# Energy conservation over long runs: an inverse problem for vibrationally hot O₂

The output of four short molecular dynamics runs is used here to infer the potential of a model oxygen molecule and the constants that limit its energy drift. From these follows the time step that keeps the drift of a long run within a budget.

## The model and the data

An oxygen molecule of a process gas is modelled as a classical, non-rotating Morse oscillator. Its bond extension is $x$, its momentum is $p$, and its reduced mass $\mu$ is half the atomic mass of 16 amu:

$$H=\frac{p^2}{2\mu}+V(x),\qquad V(x)=D\left(1-e^{-ax}\right)^2 .$$

The well depth $D$ and the range parameter $a$ are unknown. The state $y=(x,p)$ is advanced by the velocity Verlet method with a constant step $h$:

$$p_{n+1/2}=p_n-\frac h2V'(x_n),\qquad x_{n+1}=x_n+\frac h\mu\,p_{n+1/2},\qquad p_{n+1}=p_{n+1/2}-\frac h2V'(x_{n+1}).$$

Each of the three updates is a shear of the phase plane and preserves area, so the step is symplectic. The method has order $r=2$, where order $r$ means an error $O(h^{r+1})$ in one step. Arithmetic is taken to be free of rounding.

The readings below are made for the exercise and rounded as data are. Everything inferred from them belongs to the model, not to the real molecule. The quoted uncertainties are independent standard deviations, and the mass, starting energy and steps carry none.

**Run A** starts at rest at the outer turning point, with energy $E$ = 4.2 eV above the bottom of the well and a step $h_A$ = 0.1 fs. Interpolation between steps gives two readings:

- The vibration period is $T$ = 48.3 ± 0.1 fs.
- The computed energy $H$ is higher at the inner turning point than at the outer one by $\Delta$ = 1.11 ± 0.01 meV.

**Runs B1 to B3** have the same energy and longer steps. Each reports $\delta$, the largest change within a time $T$ of the optimally truncated modified energy, which the next section defines. Each $\ln\delta$ has the standard deviation $\sigma$ = 0.1.

| Run | $h$ (fs) | $\delta$ (meV) |
|---|---|---|
| B1 | 1.5 | 8.0 |
| B2 | 1.2 | 0.28 |
| B3 | 1.0 | 0.0091 |

## Why the energy stays close for an exponentially long time

Write one step as $y_{n+1}=\Phi_h(y_n)$ and make three premises:

1. The Hamiltonian and the step are analytic, the latter in both $y$ and $h$, on a complex neighbourhood of a simply connected region with a compact set $K$ in its interior.
2. The method is symplectic and of order $r$, and its step is constant and sufficiently small.
3. The computed states stay in $K$.

The theorem of backward error analysis (Benettin and Giorgilli; Hairer and Lubich) then supplies a modified Hamiltonian

$$\tilde H_N=H+\sum_{j=r}^{N-1}h^jH_j$$

whose motion over a time $h$, written $\tilde\varphi_h$, nearly reproduces the numerical step. For $r<N\le h_0/h$ the one-step defect obeys

$$\left\|\Phi_h(y)-\tilde\varphi_h(y)\right\|\le C_1h\left(\frac{Nh}{e\,h_0}\right)^{N}. \tag{1}$$

The norm measures $x$ and $p$ in fixed reference units, and $h_0$ is a time. The theorem also gives $|\tilde H_N-H|\le Mh^r$ and a Lipschitz constant $L$ for $\tilde H_N$, that is, a bound on its change per unit distance. The constants $C_1$, $h_0$, $M$ and $L$ are independent of $N$ and $h$.

**Choose the truncation.** The logarithm of the last factor in (1) is $N\ln[Nh/(eh_0)]$. Its derivative with respect to $N$ is $\ln(Nh/h_0)$, so the bound is smallest at $N=h_0/h$. Take the integer part of this value and call the resulting function $\tilde H$, the optimally truncated modified energy. Then $Nh/(eh_0)\le 1/e$ and $N>h_0/h-1$, which give

$$\left\|\Phi_h(y)-\tilde\varphi_h(y)\right\|\le C\,h\,e^{-h_0/h},\qquad C=e\,C_1. \tag{2}$$

**Add up the steps.** The motion $\tilde\varphi_h$ conserves its own Hamiltonian $\tilde H$. One numerical step therefore changes $\tilde H$ by at most $L$ times the defect (2). After $n$ steps, at the time $t=nh$,

$$\left|\tilde H(y_n)-\tilde H(y_0)\right|\le\kappa\,t\,e^{-h_0/h},\qquad \kappa=LC. \tag{3}$$

This drift bound adds all changes with the same sign, so it is an upper limit on the drift.

**Return to the physical energy.** Replacing $\tilde H$ by $H$ costs at most $Mh^r$ at each end of the run:

$$\left|H(y_n)-H(y_0)\right|\le 2Mh^r+\kappa\,t\,e^{-h_0/h}. \tag{4}$$

The first term is a band whose width does not grow with time. Fix any time $t_0$ and let $t\le t_0e^{h_0/(2h)}$, so that the second term is at most $\kappa t_0e^{-h_0/(2h)}$. The function $h^{-r}e^{-h_0/(2h)}$ has its maximum at $h=h_0/(2r)$, where it equals $[2r/(eh_0)]^r$. Hence

$$\left|H(y_n)-H(y_0)\right|\le\left[2M+\kappa t_0\left(\frac{2r}{e\,h_0}\right)^{r}\right]h^r\qquad\text{for}\qquad nh\le t_0\,e^{h_0/(2h)}. \tag{5}$$

The energy error is thus $O(h^r)$ over a time that grows exponentially with $1/h$. Run A probes the band in (4), and runs B1 to B3 probe the drift.

## The band of the Morse oscillator

For $0<E<D$, define $s=\sqrt{E/D}$ and the small-amplitude angular frequency $\omega_0=a\sqrt{2D/\mu}$. Substitution into $H=E$ confirms that the orbit starting at the outer turning point is

$$e^{ax(t)}=\frac{1+s\cos(2\pi t/T)}{1-s^2},\qquad T=\frac{2\pi}{\omega_0\sqrt{1-s^2}}. \tag{6}$$

Expanding one Verlet step in powers of $h$ gives

$$H(y_1)-H(y_0)=h^3\left[\frac{V'V''p}{4\mu^2}-\frac{V'''p^3}{12\mu^3}\right]+O(h^4).$$

With $\dot x=p/\mu$ and $\dot p=-V'$, the bracket equals $-dG/dt$, where

$$G=\frac{V''p^2}{12\mu^2}-\frac{V'^2}{24\mu}.$$

The first correction in the modified Hamiltonian is therefore $H_2=G$, up to a function of $H$ that drops out of differences along an orbit. Apart from the drift (3), and to leading order in $h$,

$$H(y_n)-H(y_0)=-h^2\left[G(y_n)-G(y_0)\right].$$

Introduce $w=1-e^{-ax}$, which runs from $-s$ at the inner turning point to $s$ at the outer one. Then $V=Dw^2$ and $p^2=2\mu D(s^2-w^2)$, so $G=D\omega_0^2\,g(w)$ with

$$g(w)=\frac{(1-w)(1-2w)(s^2-w^2)}{6}-\frac{w^2(1-w)^2}{12}.$$

At the turning points the first term vanishes, leaving $g(s)-g(-s)=s^3/3$. Using $Ds^2=E$, the reading $\Delta$ and the full width $W$ of the band are

$$\Delta=\tfrac13\,h_A^2\,\omega_0^2\,E\,s,\qquad W=h^2D\omega_0^2\left(g_{\max}-g_{\min}\right). \tag{7}$$

As a premise of the inversion, the period and the band are described by their leading orders in $h$, equations (6) and (7).

## Inferring the potential

Multiplying $\Delta$ by $T^2$ eliminates $\omega_0$ and leaves a pure number that is known from run A:

$$Q=\frac{3\,\Delta\,T^2}{4\pi^2h_A^2E}=\frac{s}{1-s^2}.$$

The right side rises monotonically from zero to infinity on $0<s<1$, so the solution is unique:

$$s=\frac{\sqrt{1+4Q^2}-1}{2Q},\qquad D=\frac{E}{s^2},\qquad \omega_0=\frac{2\pi}{T\sqrt{1-s^2}},\qquad a=\omega_0\,s\sqrt{\frac{\mu}{2E}}.$$

The data give $Q$ = 4.69, $s$ = 0.899 and $\omega_0$ = 0.297 rad/fs. The oscillator holds 80.8 percent of its dissociation energy.

**Error propagation.** Errors are carried to first order throughout. The two expressions for $Q$ give

$$d\ln Q=d\ln\Delta+2\,d\ln T=\frac{1+s^2}{1-s^2}\,d\ln s .$$

The solution gives $d\ln D=-2\,d\ln s$ and $d\ln a=-d\ln T+d\ln s/(1-s^2)$. Eliminating $d\ln s$,

$$d\ln D=-2\,\frac{1-s^2}{1+s^2}\left(d\ln\Delta+2\,d\ln T\right),\qquad d\ln a=\frac{d\ln\Delta+(1-s^2)\,d\ln T}{1+s^2}.$$

Independent errors add in squares. With the relative uncertainties $\rho_\Delta=\sigma_\Delta/\Delta$ and $\rho_T=\sigma_T/T$,

$$\frac{\sigma_D}{D}=2\,\frac{1-s^2}{1+s^2}\sqrt{\rho_\Delta^2+4\rho_T^2},\qquad \frac{\sigma_a}{a}=\frac{\sqrt{\rho_\Delta^2+(1-s^2)^2\rho_T^2}}{1+s^2}.$$

The results are

- $D$ = 5.197 ± 0.011 eV,
- $a$ = 2.652 ± 0.013 Å⁻¹.

A high vibrational energy helps to determine $D$, because the factor $2(1-s^2)/(1+s^2)$ tends to zero as $E$ approaches $D$. Here it is 0.212, and an uncertainty of 0.90 percent in $\Delta$ leaves $D$ uncertain by 0.21 percent, with the error of $T$ included.

For the inferred $s$, the minimum of $g$ along the orbit is −0.243, at the inner turning point. The maximum is 0.246, at $w$ = −0.397. Equation (7) then gives $W/h^2$ = 0.224 eV/fs².

## Inferring the drift constants

The theorem states that $\kappa$ and $h_0$ exist, but it does not fix their values. To give the fit a definite meaning, assume that (3) holds as an equality over the time $T$, with one pair of effective constants:

$$\delta=\kappa\,T\,e^{-h_0/h}. \tag{8}$$

With $u=1/h$ and $\ell=\ln(\delta/1\,\mathrm{eV})$, this is a straight line of slope $-h_0$. Let bars denote means over the three runs, and let $S=\sum_i(u_i-\bar u)^2$. Least squares gives

$$\hat\ell(u)=\bar\ell-h_0(u-\bar u),\qquad h_0=-\frac1S\sum_i(u_i-\bar u)\,\ell_i,\qquad \kappa=\frac{1\,\mathrm{eV}}{T}\,e^{\hat\ell(0)}. \tag{9}$$

**Error propagation.** Both $\bar\ell$ and $h_0$ are linear in the readings $\ell_i$. Their variances are $\sigma^2/3$ and $\sigma^2/S$. Their covariance is proportional to $\sum_i(u_i-\bar u)$, which is zero. Therefore

$$\sigma_{h_0}=\frac{\sigma}{\sqrt S},\qquad \sigma_{\hat\ell}^2(u)=\sigma^2\left[\frac13+\frac{(u-\bar u)^2}{S}\right]. \tag{10}$$

The fit yields $h_0$ = 20.3 ± 0.4 fs and $\kappa$ = 130 eV/fs. The squared residuals, divided by $\sigma^2$, sum to 0.092, so each reading lies within one standard deviation of the line.

The variance of $\ln\kappa$ is $\sigma_{\hat\ell}^2(0)+\rho_T^2$, which makes $\kappa$ uncertain by a factor of 1.43. This exceeds the factor 1.11 of a single reading, because $\kappa$ requires extrapolation to $u=0$.

## Choosing the step for a long run

Allow the modified energy to drift by at most $\eta$ = 1 meV during a run of length $t_{\mathrm{run}}$. Assume that the fitted constants also bound the drift at the steps considered below. By (3), the budget is met for steps up to

$$h_*=\frac{h_0}{\ln(\kappa\,t_{\mathrm{run}}/\eta)}. \tag{11}$$

The errors of $\kappa$ and $h_0$ are correlated, so it is simpler to propagate them through the fitted line. With $u_*=1/h_*$, equation (11) reads

$$\hat\ell(u_*)=\ln\frac{\eta\,T}{t_{\mathrm{run}}\cdot1\,\mathrm{eV}} .$$

A shift $d\hat\ell$ of the line and an error in $T$ move the solution according to $d\hat\ell-h_0\,du_*=d\ln T$. Since $dh_*=-h_*^2\,du_*$,

$$\sigma_{h_*}=\frac{h_*^2}{h_0}\sqrt{\sigma_{\hat\ell}^2(u_*)+\rho_T^2},$$

with $\sigma_{\hat\ell}$ from (10).

| $t_{\mathrm{run}}$ (ns) | $h_*$ (fs) | $\sigma_{h_*}$ (fs) | Band $W$ at $h_*$ (eV) |
|---|---|---|---|
| 0.001 | 1.089 | 0.004 | 0.27 |
| 1 | 0.795 | 0.006 | 0.14 |
| 1000 | 0.626 | 0.006 | 0.088 |

From the first row to the last, the run becomes 1.0 × 10⁶ times longer while the step shrinks by a factor of 1.74. In each row the band is wider than the drift budget, so it is the larger of the two contributions to the error in $H$.

The table also allows a check of the third premise. The set $H\le E'$ is compact for any $E'<D$, because $V$ grows without limit under compression and tends to $D$ under stretching. The inferred margin $D-E$ is 1.00 eV, and $W+\eta$ is smaller than this in each row. To leading order in the band, the computed states therefore stay in such a set.

## Sensitivity to the assumed drift law

An error in the form of (8) carries through the same linear fit. Suppose that $\delta$ contains a further factor $(1\,\mathrm{fs}/h)^q$. Each $\ell_i$ then includes a term $q\ln(u_i\cdot1\,\mathrm{fs})$. Subtracting it before applying (9) raises the inferred $h_0$ by $q\lambda$, where

$$\lambda=\frac1S\sum_i(u_i-\bar u)\ln(u_i\cdot1\,\mathrm{fs}).$$

For the three steps used, $\lambda$ = 1.22 fs. With an assumed $q$ = 2, the inferred $h_0$ becomes 22.8 fs. This shift of 12 percent exceeds the statistical uncertainty, so a value of $h_0$ has to be quoted together with the law used to fit it.

Solving the refitted law for the same budget and a run of 1 ns gives a step of 0.800 fs in place of 0.795 fs, a change of 0.69 percent. The inferred step is thus less sensitive than $h_0$ both to the errors of the readings and to this change of the drift law.

Compared with the fitted law (8), the refitted law with $q$ = 2 gives almost the same $\delta$ across runs B1 to B3 and falls only slowly below it at larger $1/h$. The horizontal lines mark the change allowed per period, $\eta T/t_{\mathrm{run}}$, for $\eta$ = 1 meV and the three run lengths of the table, and a curve crosses each line at the inverse of the longest step that meets that budget. For the two longer runs the crossings lie beyond the readings and rest on extrapolation, yet the two laws place them close together.

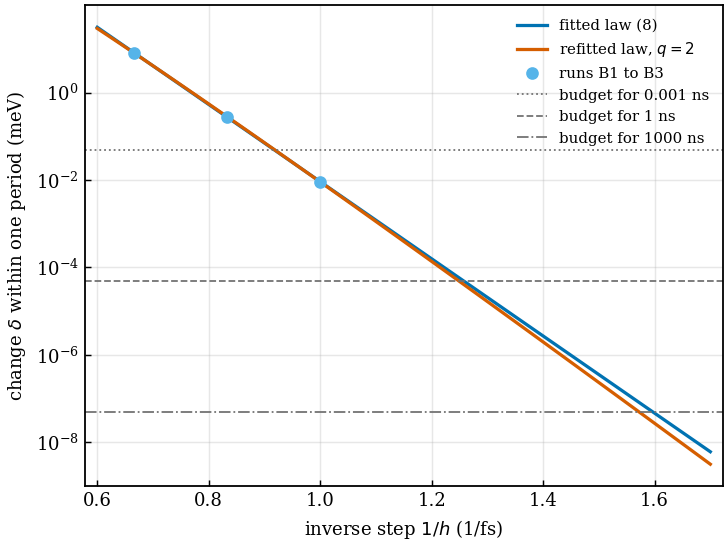

